## Exchange energy of the three-dimensional electron gas and the Dirac formula

### Premises and conventions

The exchange energy is the part of the Coulomb energy of a Slater determinant that arises from its antisymmetry. We calculate it for the homogeneous electron gas under five premises.

1. $N$ electrons of spin $1/2$ occupy a cube of volume $V$ with periodic boundary conditions. Their density is $n=N/V$. They move in a single isotropic, parabolic band with kinetic energy $\hbar^2k^2/2m^*$.
2. The rigid, uniform background of charge density $+e_0n$ makes the system neutral. Here $e_0$ is the elementary charge.
3. All charges interact through the Coulomb law in a medium of constant relative permittivity $\epsilon_r$. Two electrons at distance $r$ have the energy $e^2/r$, where in SI units $e^2\equiv e_0^2/(4\pi\epsilon_0\epsilon_r)$.
4. The state $|\Phi\rangle$ is the spin-unpolarized Slater determinant in which each plane wave with $|\mathbf k|\le k_F$ is occupied by both spins and all others are empty.
5. Energies per electron are taken in the thermodynamic limit, $N\to\infty$ and $V\to\infty$ at fixed $n$.

For electrons in vacuum, $m^*=m_e$ and $\epsilon_r=1$, and $e^2$ is the squared charge of Gaussian units. Kinetic energies are measured from the bottom of the band, and the spatial average of the electrostatic potential is set to zero.

### The Hamiltonian of the neutral gas

The electron–electron, electron–background and background–background energies per electron each diverge as the volume grows. To combine them, we replace $e^2/r$ by $(e^2/r)\exp(-\kappa r)$ and let $\kappa\to0$ after $V\to\infty$. The Fourier transform of this potential is

$$v_q=\frac{4\pi e^2}{q}\int_0^\infty \exp(-\kappa r)\sin qr\,dr=\frac{4\pi e^2}{q^2+\kappa^2}.\tag{1}$$

In the periodic cube the pair potential is $v(\mathbf r)=V^{-1}\sum_{\mathbf q}v_q\exp(i\mathbf q\cdot\mathbf r)$, with the sum running over the allowed wave vectors.

A uniform charge density has no Fourier component with $\mathbf q\ne0$, so the background couples through $v_0=4\pi e^2/\kappa^2$. Its self-energy is $(N^2/2)\,v_0/V$, and its energy of interaction with the electrons is $-N^2v_0/V$. The $\mathbf q=0$ component of the repulsion among the $N(N-1)/2$ electron pairs contributes $[N(N-1)/2]\,v_0/V$. The three terms add up to

$$\frac{v_0}{V}\left[\frac{N^2}{2}-N^2+\frac{N(N-1)}{2}\right]=-\frac{N}{2}\,\frac{v_0}{V}.$$

Per electron this is $-2\pi e^2/(\kappa^2V)$, which vanishes when $V\to\infty$ at fixed $\kappa$. The effect of the background is therefore to remove the $\mathbf q=0$ term from the interaction.

Let $c^\dagger_{\mathbf k\sigma}$ create an electron of spin $\sigma$ in the plane wave $V^{-1/2}\exp(i\mathbf k\cdot\mathbf r)$. Each Fourier component of the pair potential transfers the momentum $\hbar\mathbf q$ from one electron to another, and the Hamiltonian is

$$H=\sum_{\mathbf k\sigma}\frac{\hbar^2k^2}{2m^*}c^\dagger_{\mathbf k\sigma}c_{\mathbf k\sigma}+\frac{1}{2}\sum_{\mathbf q\ne0}\sum_{\mathbf k\mathbf p}\sum_{\sigma\sigma'}\frac{v_q}{V}\,c^\dagger_{\mathbf k+\mathbf q,\sigma}c^\dagger_{\mathbf p-\mathbf q,\sigma'}c_{\mathbf p\sigma'}c_{\mathbf k\sigma}.\tag{2}$$

The factor $1/2$ counts each pair once.

### Density and kinetic energy

The occupation numbers of $|\Phi\rangle$ are $f_{\mathbf k}=1$ for $k\le k_F$ and $f_{\mathbf k}=0$ otherwise. In the thermodynamic limit $V^{-1}\sum_{\mathbf k}$ becomes $\int d^3k/(2\pi)^3$. Counting both spins gives

$$n=\frac{2}{(2\pi)^3}\,\frac{4\pi k_F^3}{3}=\frac{k_F^3}{3\pi^2},\qquad k_F=(3\pi^2n)^{1/3}.\tag{3}$$

The kinetic energy per electron is the average of $\hbar^2k^2/2m^*$ over the Fermi sphere:

$$t=\frac{\hbar^2}{2m^*}\,\frac{\int_0^{k_F}k^4\,dk}{\int_0^{k_F}k^2\,dk}=\frac35E_F,\qquad E_F\equiv\frac{\hbar^2k_F^2}{2m^*}.\tag{4}$$

### The interaction energy of the determinant

The two annihilation operators in the interaction term of (2) empty the states $(\mathbf k,\sigma)$ and $(\mathbf p,\sigma')$. Determinants with different occupations are orthogonal, so the expectation value vanishes unless the two creation operators refill these same states. They can do so in two ways.

In the direct term each electron returns to its own state. This requires $\mathbf q=0$, which is absent from (2). The direct, or Hartree, energy has been cancelled by the background.

In the exchange term the two electrons trade states. This requires $\mathbf p=\mathbf k+\mathbf q$ and $\sigma'=\sigma$. Since $\mathbf p\ne\mathbf k$, one anticommutation brings the operator into the form of a product of number operators:

$$c^\dagger_{\mathbf p\sigma}c^\dagger_{\mathbf k\sigma}c_{\mathbf p\sigma}c_{\mathbf k\sigma}=-\big(c^\dagger_{\mathbf p\sigma}c_{\mathbf p\sigma}\big)\big(c^\dagger_{\mathbf k\sigma}c_{\mathbf k\sigma}\big).$$

Its expectation value is $-f_{\mathbf p}f_{\mathbf k}$. The whole interaction energy of $|\Phi\rangle$ is thus the exchange energy

$$E_x=-\frac{1}{2}\sum_\sigma\sum_{\mathbf k\ne\mathbf p}\frac{v_{|\mathbf k-\mathbf p|}}{V}\,f_{\mathbf k}f_{\mathbf p}.\tag{5}$$

It is negative because $v_q>0$, and it is a sum over pairs of equal spin.

The spin sum cancels the factor $1/2$. We convert the wave-vector sums to integrals and then let $\kappa\to0$. The integrand grows monotonically in magnitude as $\kappa$ decreases, so the monotone convergence theorem allows the limit to be taken under the integral sign:

$$\frac{E_x}{V}=-\frac{4\pi e^2}{(2\pi)^6}\,J,\qquad J=\int d^3k\int d^3p\,\frac{f_{\mathbf k}f_{\mathbf p}}{|\mathbf k-\mathbf p|^2}.\tag{6}$$

### Evaluation of the exchange integral

Change variables from $\mathbf p$ to $\mathbf q=\mathbf p-\mathbf k$, with unit Jacobian. Then

$$J=\int\frac{d^3q}{q^2}\,\Omega(q),\qquad\Omega(q)=\int d^3k\,f_{\mathbf k}f_{\mathbf k+\mathbf q}.$$

The function $\Omega(q)$ is the volume common to two spheres of radius $k_F$ whose centres are a distance $q$ apart. It vanishes for $q\ge2k_F$. For smaller $q$ the common region is a lens made of two equal caps, each cut from its sphere by a plane at distance $q/2$ from the centre.

A slice of a cap at distance $z$ from the centre is a disc of area $\pi(k_F^2-z^2)$. With $s=q/2k_F$,

$$\Omega=2\pi\int_{sk_F}^{k_F}(k_F^2-z^2)\,dz=\frac{4\pi k_F^3}{3}\left(1-\frac32s+\frac12s^3\right),\qquad0\le s\le1.\tag{7}$$

At $s=0$ this is the volume of the Fermi sphere, and at $s=1$ it is zero.

The volume element $4\pi q^2\,dq$ cancels the Coulomb denominator, so $J$ is finite. Using $dq=2k_F\,ds$,

$$J=4\pi\cdot2k_F\cdot\frac{4\pi k_F^3}{3}\int_0^1\left(1-\frac32s+\frac12s^3\right)ds=\frac{32\pi^2k_F^4}{3}\cdot\frac38=4\pi^2k_F^4.$$

Substitution in (6) gives the exchange energy per volume,

$$\frac{E_x}{V}=-\frac{e^2k_F^4}{4\pi^3},\tag{8}$$

and division by the density (3) gives the exchange energy per electron,

$$\boxed{\varepsilon_x=\frac{E_x}{N}=-\frac{3e^2k_F}{4\pi}.}\tag{9}$$

The mass does not appear in (9), because the determinant is fixed by the density and the interaction does not contain $m^*$.

### The determinant solves the Hartree–Fock equations

To identify $t+\varepsilon_x$ as a Hartree–Fock energy, we must show that the plane waves are eigenfunctions of the Fock operator that they generate. Their density is uniform, so the Hartree potential cancels the potential of the background. The remaining exchange operator acts on an orbital $\varphi$ of given spin as

$$(\hat\Sigma_x\varphi)(\mathbf r)=-\int d^3r'\,v(\mathbf r-\mathbf r')\,\rho(\mathbf r-\mathbf r')\,\varphi(\mathbf r'),\qquad\rho(\mathbf r)=\frac1V\sum_{\mathbf p}f_{\mathbf p}\exp(i\mathbf p\cdot\mathbf r),$$

where $\rho$ is the one-particle density matrix for one spin. The kernel is a function of $\mathbf r-\mathbf r'$. The operator is therefore a convolution, and each plane wave is an eigenfunction. In the limits used above, the eigenvalue is

$$\Sigma_x(k)=-\int\frac{d^3p}{(2\pi)^3}\,\frac{4\pi e^2f_{\mathbf p}}{|\mathbf k-\mathbf p|^2}.\tag{10}$$

Let $u$ be the cosine of the angle between $\mathbf k$ and $\mathbf p$. The angular integral is

$$\int_{-1}^{1}\frac{du}{k^2+p^2-2kpu}=\frac{1}{kp}\ln\left|\frac{k+p}{k-p}\right|,$$

which leaves

$$\Sigma_x(k)=-\frac{e^2}{\pi k}\int_0^{k_F}p\ln\left|\frac{k+p}{k-p}\right|dp.$$

The integrand has the antiderivative $\tfrac12(p^2-k^2)\ln|(k+p)/(k-p)|+kp$, which is continuous at $p=k$ and zero at $p=0$. With $x=k/k_F$,

$$\Sigma_x(k)=-\frac{2e^2k_F}{\pi}F(x),\qquad F(x)=\frac12+\frac{1-x^2}{4x}\ln\left|\frac{1+x}{1-x}\right|.\tag{11}$$

The limits $F(0)=1$ and $F(1)=1/2$ give $\Sigma_x(0)=-2e^2k_F/\pi$ and $\Sigma_x(k_F)=-e^2k_F/\pi$.

The orbital energies are $E(k)=\hbar^2k^2/2m^*+\Sigma_x(k)$. To see how they are ordered, differentiate $F$ at $x\ne1$:

$$F'(x)=\frac{1+x^2}{4x^2}\left[\frac{2x}{1+x^2}-\ln\left|\frac{1+x}{1-x}\right|\right].$$

If $w$ is the smaller of $x$ and $1/x$, the bracket equals $2w/(1+w^2)-2\,\mathrm{artanh}\,w$. It is negative because $\mathrm{artanh}\,w>w$ for $0<w<1$. Hence $E(k)$ rises monotonically, and the occupied orbitals are the lowest eigenfunctions of their own Fock operator. The determinant is self-consistent.

Comparison of (10) with (6) shows that $\varepsilon_x$ is half the average of $\Sigma_x$ over the Fermi sphere, since the sum of the eigenvalues counts each pair twice:

$$\varepsilon_x=\frac32\int_0^1x^2\,\Sigma_x(xk_F)\,dx=-\frac{3e^2k_F}{\pi}\int_0^1x^2F(x)\,dx.$$

An integration by parts, with $-(1-x^2)^2/4$ as the antiderivative of $x(1-x^2)$, gives

$$\int_0^1x(1-x^2)\ln\frac{1+x}{1-x}\,dx=\frac12\int_0^1(1-x^2)\,dx=\frac13.$$

Thus $\int_0^1x^2F\,dx=1/6+1/12=1/4$, and (9) is recovered.

### The exchange hole

The same energy can be expressed in real space. With $y=k_Fr$, the density matrix is

$$\rho(r)=\frac{1}{2\pi^2r}\int_0^{k_F}p\sin pr\,dp=\frac n2\,\frac{3j_1(y)}{y},$$

where $j_1(y)=(\sin y-y\cos y)/y^2$ is a spherical Bessel function. Define the pair distribution $g(r)$ so that $ng(r)$ is the mean density of the other electrons at distance $r$ from a given one. By Wick's theorem for a determinant, the pair density is the product of the densities minus one exchange term for each spin: $n^2g=n^2-2\rho^2$. The deviation from the mean density is the exchange hole,

$$n_x(r)=n\,[g(r)-1]=-\frac2n\,\rho(r)^2=-\frac{9n}{2}\left[\frac{j_1(y)}{y}\right]^2.\tag{12}$$

Since $j_1(y)/y\to1/3$ as $y\to0$, we have $g(0)=1/2$: at the position of an electron the density of the other electrons of equal spin is zero. Parseval's theorem and $f_{\mathbf p}^2=f_{\mathbf p}$ give $\int\rho^2\,d^3r=n/2$, so that

$$\int n_x(r)\,d^3r=-1.$$

The hole contains one missing electron. The uniform part of $ng(r)$ is compensated by the background, and the interaction energy per electron is half the Coulomb energy of an electron with its hole:

$$\varepsilon_x=\frac12\int\frac{e^2}{r}\,n_x(r)\,d^3r=-\frac{9\pi ne^2}{k_F^2}\int_0^\infty\frac{j_1(y)^2}{y}\,dy.$$

With $j_0=(\sin y)/y$, the relations $j_0'=-j_1$ and $j_1'=j_0-2j_1/y$ imply $(j_0^2+j_1^2)'=-4j_1^2/y$. The sum $j_0^2+j_1^2$ falls from $1$ at the origin to $0$ at infinity, so the integral is $1/4$. Inserting (3) again gives (9). The proportionality of $\varepsilon_x$ to $e^2k_F$ therefore expresses the attraction between an electron and a hole of unit charge whose size scales as $1/k_F$.

### The Dirac formula

Eliminating $k_F$ from (8) by means of (3) gives the Dirac formula,

$$\boxed{\frac{E_x}{V}=-C_x\,e^2n^{4/3},\qquad C_x=\frac34\left(\frac3\pi\right)^{1/3},}\tag{13}$$

with $C_x=$ 0.7386.

For a spin-unpolarized density $n(\mathbf r)$ that varies in space, we add a further premise: each volume element contributes the exchange energy of a uniform gas at the local density. This premise defines the local-density exchange functional

$$E_x^{\mathrm{LDA}}[n]=-C_x\,e^2\int n(\mathbf r)^{4/3}\,d^3r.$$

Its functional derivative is the local exchange potential

$$v_x(\mathbf r)=-\frac43C_x\,e^2n(\mathbf r)^{1/3}=-e^2\left[\frac{3n(\mathbf r)}{\pi}\right]^{1/3}.\tag{14}$$

For the uniform gas, $v_x=\tfrac43\varepsilon_x=-e^2k_F/\pi$, which equals $\Sigma_x(k_F)$. The kinetic energy per volume, $nt$, is proportional to $n^{5/3}$, so its derivative with respect to $n$ is $\tfrac53t=E_F$. The chemical potential of the neutral gas in this state is consequently

$$\mu=\frac{d}{dn}\big[n(t+\varepsilon_x)\big]=E_F-\frac{e^2k_F}{\pi}=E(k_F).\tag{15}$$

The derivative of the total energy thus agrees with the orbital energy at the Fermi surface.

### The total energy in scaled atomic units

The constants $\hbar$, $m^*$ and $e^2$ define a scaled Bohr radius, hartree and rydberg:

$$a^*=\frac{\hbar^2}{m^*e^2}=\epsilon_r\frac{m_e}{m^*}\,a_0,\qquad\mathrm{Ha}^*=\frac{e^2}{a^*}=\frac{m^*}{m_e\epsilon_r^2}\,\mathrm{Ha},\qquad\mathrm{Ry}^*=\frac{\mathrm{Ha}^*}{2}.\tag{16}$$

Here $a_0$ and $\mathrm{Ha}$ are the Bohr radius and the hartree in vacuum. Let $r_0$ be the radius of a sphere that contains one electron on average, $4\pi r_0^3/3=1/n$, and define the density parameter $r_s=r_0/a^*$. Equation (3) becomes

$$k_Fa^*=\left(\frac{9\pi}{4}\right)^{1/3}\frac{1}{r_s}.$$

Since $\hbar^2/(2m^*a^{*2})=\mathrm{Ry}^*$, equations (4) and (9) read $t=\tfrac35(k_Fa^*)^2\,\mathrm{Ry}^*$ and $\varepsilon_x=-\tfrac{3}{2\pi}\,k_Fa^*\,\mathrm{Ry}^*$. Their sum is the Hartree–Fock energy per electron,

$$\boxed{\varepsilon_{\mathrm{HF}}=\left(\frac{A}{r_s^2}-\frac{B}{r_s}\right)\mathrm{Ry}^*,\qquad A=\frac35\left(\frac{9\pi}{4}\right)^{2/3},\quad B=\frac{3}{2\pi}\left(\frac{9\pi}{4}\right)^{1/3}.}\tag{17}$$

The coefficients are $A=$ 2.21 and $B=$ 0.916. The exchange energy per electron is therefore −0.916$/r_s$ in units of $\mathrm{Ry}^*$, or −0.458$/r_s$ in units of $\mathrm{Ha}^*$.

The ratio of exchange to kinetic energy is $|\varepsilon_x|/t=(B/A)\,r_s$, so the total is positive for $r_s<A/B=$ 2.41 and negative for $r_s>A/B$. Setting the derivative of (17) to zero locates its minimum at $r_s=2(A/B)=$ 4.82, where $\varepsilon_{\mathrm{HF}}=-\tfrac{1}{4}(B^2/A)\,\mathrm{Ry}^*=$ −0.0950 $\mathrm{Ry}^*$.

Compared with the kinetic energy $A/r_s^2$, the exchange energy $-B/r_s$ approaches zero more slowly as the gas is diluted. The figure shows both terms and their sum in units of $\mathrm{Ry}^*$, in which the curves are the same for every $m^*$ and $\epsilon_r$. The sum changes sign at $r_s=$ 2.41, passes through a shallow minimum at $r_s=$ 4.82 and then rises toward zero from below.

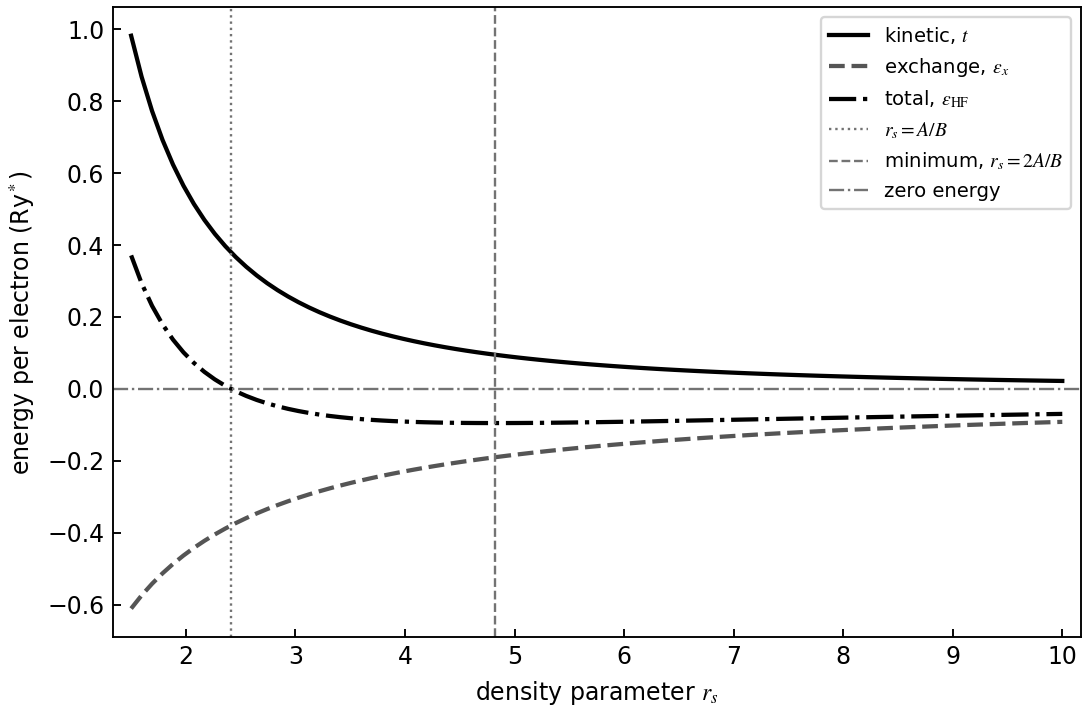

Equation (17) holds under premises 1–5 at any $r_s$. It is the expectation value of $H$ per electron in a normalized antisymmetric state, so by the variational principle it is an upper bound on the ground-state energy per electron of the Hamiltonian (2).

### Numerical illustration: a model of indium tin oxide

Consider the conduction electrons of indium tin oxide at a density $n=$ 10²¹ cm$^{-3}$. We represent them by a model doped oxide that obeys premises 1–5, with the ionized donors spread into the uniform background. The model has an assumed effective mass $m^*=$ 0.35 $m_e$ and an assumed relative permittivity $\epsilon_r=$ 4. The results that follow are those of this model.

The interaction constant is $e^2=$ 0.360 eV nm. Equation (16) gives a scaled Bohr radius $a^*=$ 0.605 nm and a scaled rydberg $\mathrm{Ry}^*=$ 0.298 eV. The density fixes $r_0=$ 0.620 nm and $k_F=$ 3.09 nm$^{-1}$, so that $r_s=r_0/a^*=$ 1.03.

| Quantity | Equation | Value (eV) |
|---|---|---|
| Kinetic energy at the Fermi surface, $E_F$ | (4) | 1.042 |
| Kinetic energy per electron, $t$ | (4) | 0.625 |
| Exchange energy per electron, $\varepsilon_x$ | (9) | -0.266 |
| Total energy per electron, $\varepsilon_{\mathrm{HF}}$ | (17) | 0.359 |
| Exchange shift at the band bottom, $\Sigma_x(0)$ | (11) | -0.709 |
| Exchange shift at the Fermi surface, $\Sigma_x(k_F)=v_x$ | (11), (14) | -0.354 |
| Chemical potential, $\mu$ | (15) | 0.687 |

The Dirac formula (13) gives an exchange energy per volume of −0.266 eV nm$^{-3}$, equal to $n\varepsilon_x$.

The scaling of the Bohr radius decides which term of (17) is larger at this density. Electrons in vacuum would have $r_s=r_0/a_0=$ 11.7, which exceeds $A/B$, and their exchange energy would outweigh their kinetic energy. In the model oxide the Bohr radius is larger by the factor 11.4, which brings $r_s$ below $A/B$. Exchange then cancels 42.5 percent of the kinetic energy and lowers the chemical potential from 1.042 eV to 0.687 eV.